# Stress-driven roughening of the regrowth interface

## Statement

A silicon crystal fills the region below the interface $z=\eta(x,t)$ and regrows towards $+z$ into an amorphous layer. Stress is positive in tension. The crystal carries a uniform in-plane stress $s$ along $x$, and the interface has a small ripple $\eta=a\cos kx$, with $z$ measured from the moving mean plane. Let $v$ be the velocity of the flat interface under the same stress, $\nu$ Poisson's ratio, and $V_{11}$, $V_{22}$ the in-plane components of the activation strain volume, defined by

$$V_{ij}=k_BT\,\frac{\partial\ln v}{\partial\sigma_{ij}} .$$

The amplitude then obeys $\dot a=\gamma a$ with

$$\gamma=-\frac{2kvs\,(V_{11}+\nu V_{22})}{k_BT},$$

and for $V_{11}=V_{22}$

$$\boxed{\gamma=-\frac{2kvs\,(1+\nu)V_{11}}{k_BT}}$$

For positive $V_{11}$, compression ($s<0$) makes the ripple grow and tension ($s>0$) makes it decay. The relative rate $\gamma/v$ is odd in $s$.

The premises are:

- The amorphous layer is fully relaxed and transmits no traction to the crystal.
- The crystal is isotropic, linearly elastic and deep compared with $1/k$. New crystal continues the same lattice, and crystallisation changes no volume.
- The slope is small, $ka\ll1$, and terms of first order in $a$ are kept.
- The activation strain volumes are constant over the stress range, and reverse crossings from crystal to amorphous are left out.
- Interface energy is set to zero, so $\gamma$ is the rate before capillary damping.
- The velocity depends smoothly on orientation. A twofold rotation about the (100) normal reverses the slope and leaves the crystal and its uniform stress unchanged, so the velocity has no term linear in the slope.

## Stress at the rippled interface

Both the wrong attempt and the mended derivation need the stress at the interface. Write the change of stress caused by the ripple through an Airy function $\phi$:

$$\sigma_{xx}^{(1)}=\phi_{zz},\qquad \sigma_{zz}^{(1)}=\phi_{xx},\qquad \sigma_{xz}^{(1)}=-\phi_{xz}.$$

This form satisfies equilibrium, and compatibility requires $\nabla^4\phi=0$. The solution that decays into the crystal and has the symmetry of the ripple is

$$\phi=(A+Bz)\,e^{kz}\cos kx .$$

The normal to the interface is proportional to $(-\eta',1)$. To first order, zero traction therefore means

$$\sigma_{zz}^{(1)}=0,\qquad \sigma_{xz}^{(1)}=s\,\eta'=-ska\sin kx\qquad\text{at }z=0 .$$

The first condition gives $A=0$. With $A=0$ the shear stress at $z=0$ is $kB\sin kx$, so the second condition gives $B=-sa$. Hence, at the interface,

$$\sigma_{xx}^{(1)}=2kB\cos kx=-2ks\,\eta .$$

The ripple is straight along $y$ and adds no strain in that direction, so

$$\sigma_{yy}^{(1)}=\nu\left(\sigma_{xx}^{(1)}+\sigma_{zz}^{(1)}\right)=-2\nu ks\,\eta .$$

At a crest, where crystal protrudes into the amorphous layer, $\eta>0$ and the stress along $x$ is smaller in magnitude than $s$. At a trough it is larger.

## Wrong attempt: elastic energy in the rate exponent

**This derivation is wrong, and so is its answer.**

The stressed crystal stores an elastic energy density $w$, whereas the relaxed amorphous layer stores none. Crystallising one atom of volume $\Omega$ therefore costs an additional energy $\Omega w$. Put this cost into the exponent of the rate:

$$v_{\rm loc}=v_0\exp\!\left(-\frac{\Omega w}{k_BT}\right).\tag{W}$$

For the flat interface under uniaxial stress, $w=s^2/2E$, where $E$ is Young's modulus. The initial strains are $s/E$ along $x$ and $-\nu s/E$ along $y$. The first-order change of energy density at the interface is thus

$$\delta w=\frac{s}{E}\,\sigma_{xx}^{(1)}-\frac{\nu s}{E}\,\sigma_{yy}^{(1)}
=\frac{(1-\nu^2)s}{E}\,\sigma_{xx}^{(1)}
=-\frac{2(1-\nu^2)ks^2}{E}\,\eta .$$

Crests store less energy and advance faster. Expanding (W) about the flat interface gives

$$\gamma_w=\frac{2kv\,\Omega(1-\nu^2)s^2}{E\,k_BT}\qquad\text{(wrong)} .$$

The wrong conclusion is that tension and compression of equal magnitude roughen the interface at equal relative rates $\gamma_w/v$.

## Symptom

The relative rate $\gamma_w/v$ is unchanged when $s$ is replaced by $-s$, and $V_{11}$ has vanished from the answer. A flat interface shows that this contradicts the definition of $V_{11}$. Equation (W) gives

$$\ln\frac{v}{v_0}=-\frac{\Omega s^2}{2E\,k_BT},\qquad
\left.\frac{\partial\ln v}{\partial s}\right|_{s=0}=0 ,$$

whereas the definition requires this slope to be $V_{11}/k_BT$. The two agree if $V_{11}=0$, which is the case in which the mobility effect of a stress along $x$ on a flat interface is absent.

The sign can also be tested without the full calculation. Let $V_{11}=V_{22}>0$, so that tension speeds regrowth. Under applied tension a crest has less tension than the mean plane and must lag. Under applied compression a crest has less compression and must lead. The growth rate must change sign with $s$.

## Faulty line

The fault is line (W). The stress field and the expansion of $w$ that follow are sound.

The quantity $\Omega w$ is energy stored in the finished crystal. It belongs to the free-energy difference between the phases, which controls the balance of forward and reverse crossings. The forward rate depends instead on the barrier. When the atoms at the interface pass to the activated state, the existing stress does work $V_{ij}\sigma_{ij}$ on the activation strain. That work is linear in stress and lowers the barrier when it is positive. Replacing it by $-\Omega w$ turns an odd mobility effect into an even energy effect.

## Mended derivation

With constant activation strain volumes, integrating their definition gives the forward rate

$$v_{\rm loc}=v_0\exp\!\left(\frac{V_{ij}\sigma_{ij}}{k_BT}\right),$$

with a sum over repeated indices and with axes fixed to the local interface. Zero traction removes every component with an index along the normal. The ripple and the load produce no in-plane shear. The two in-plane normal stresses remain:

$$v_{\rm loc}=v_0\exp\!\left(\frac{V_{11}\sigma_{11}+V_{22}\sigma_{22}}{k_BT}\right).$$

The tangential stress $\sigma_{11}$ differs from $\sigma_{xx}$ by terms of second order in $a$. Dividing by the flat velocity $v=v_0\exp(V_{11}s/k_BT)$ therefore leaves, to first order,

$$\frac{v_{\rm loc}}{v}=1+\frac{V_{11}\sigma_{xx}^{(1)}+V_{22}\sigma_{yy}^{(1)}}{k_BT}
=1-\frac{2ks\,(V_{11}+\nu V_{22})}{k_BT}\,\eta .$$

The interface height rises at the rate $v_{\rm loc}\sqrt{1+\eta'^2}$, and the square root differs from 1 at second order. Subtracting the motion $v$ of the mean plane gives

$$\dot\eta=v_{\rm loc}-v=-\frac{2kvs\,(V_{11}+\nu V_{22})}{k_BT}\,\eta=\gamma\eta .$$

Setting $V_{11}=V_{22}$ gives the boxed result. A uniform additional stress along $y$ changes $v$ but leaves the form of $\gamma$ intact, because it exerts no traction on an interface whose normal lies in the $xz$ plane.

Dividing by $v$ gives the growth exponent per unit regrown depth, $\gamma/v$. In compression the amplitude grows by a factor $e$ over the depth

$$L=\frac{v}{\gamma}=\frac{\lambda k_BT}{4\pi|s|(1+\nu)V_{11}},\qquad \lambda=\frac{2\pi}{k},$$

from which the velocity has cancelled.

## Size of the error

Take Si (100) at 850 K, a compression of 1 GPa, so that $s=-|s|$, and a ripple of wavelength 100 nm. The model uses an assumed flat velocity $v=$ 0.4 nm/s, assumed activation strain volumes $V_{11}=V_{22}=$ 3 Å³ and an assumed atomic volume $\Omega=$ 20 Å³.

The isotropic elastic constants follow from the Voigt averages of the bulk modulus $\kappa$ and the shear modulus $G$,

$$\kappa=\frac{C_{11}+2C_{12}}{3},\qquad G=\frac{C_{11}-C_{12}+3C_{44}}{5},$$

$$\nu=\frac{3\kappa-2G}{2(3\kappa+G)},\qquad E=\frac{9\kappa G}{3\kappa+G}.$$

The compiled values $C_{11}=$ 165.64 GPa, $C_{12}=$ 63.94 GPa and $C_{44}=$ 79.51 GPa (Oses 2018) give $\nu=$ 0.218 and $E=$ 166 GPa. These constants are used unchanged at the model temperature.

The mended rate is $\gamma=$ 0.0156 s⁻¹, with $L=$ 25.6 nm. The wrong rate is $\gamma_w=$ 4.92 × 10⁻⁴ s⁻¹. Their ratio is

$$\frac{\gamma}{\gamma_w}=-\frac{V_{11}E}{\Omega(1-\nu)s},$$

which equals 31.8 here. In compression the wrong answer has the right sign but is too small by this factor, an error of −96.9 % relative to $\gamma$. In tension of the same magnitude the ratio is −31.8, and the wrong answer also has the wrong sign.

The mended line passes through zero at $s=0$, from growth in compression to decay in tension. It shows $\gamma/v$ against stress for a wavelength of 100 nm at 850 K, with the activation strain volumes, atomic volume and elastic constants held at the values above. The wrong $\gamma_w/v$, enlarged tenfold to make its shape visible, is a parabola that gives growth for either sign of $s$.

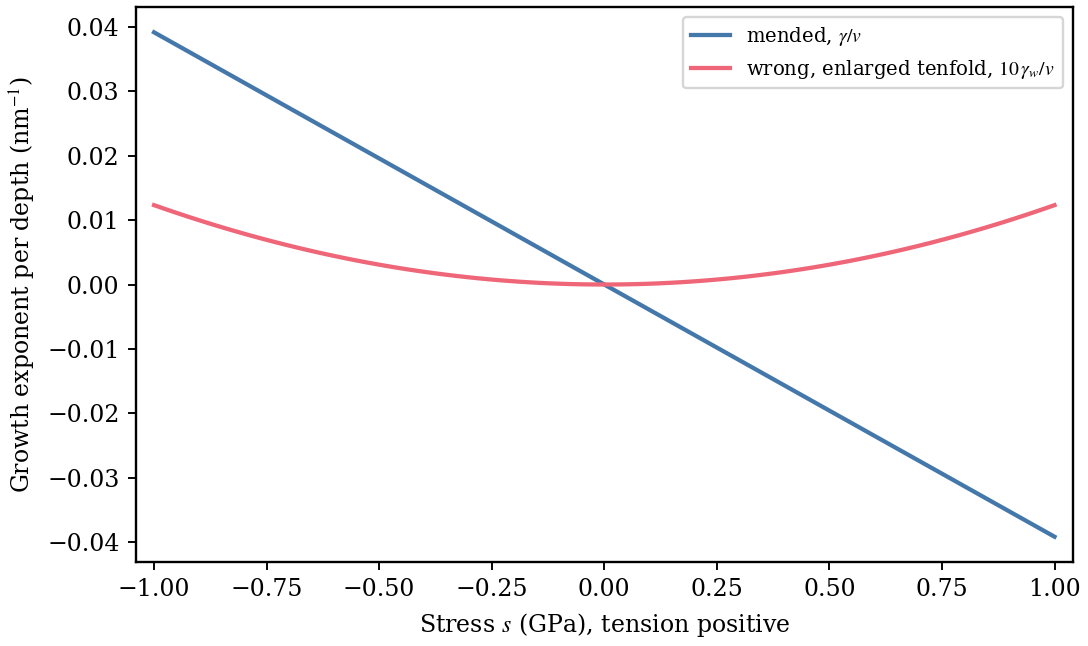

The table compares both signs of stress after 50 nm of regrowth, from an assumed initial amplitude of 0.2 nm.

| Load | Mended $\gamma/v$ (nm⁻¹) | Wrong $\gamma_w/v$ (nm⁻¹) | Mended final amplitude (nm) | Wrong final amplitude (nm) |
|---|---:|---:|---:|---:|
| Compression | 0.0391 | 0.00123 | 1.41 | 0.213 |
| Tension | −0.0391 | 0.00123 | 0.0283 | 0.213 |

The largest slope $ka$ in the table is 0.0888. The amplitudes are results of the model with its assumed parameters and without capillary damping. Reversing the load inverts the mended amplification factor, while the wrong calculation returns the same growth for both loads.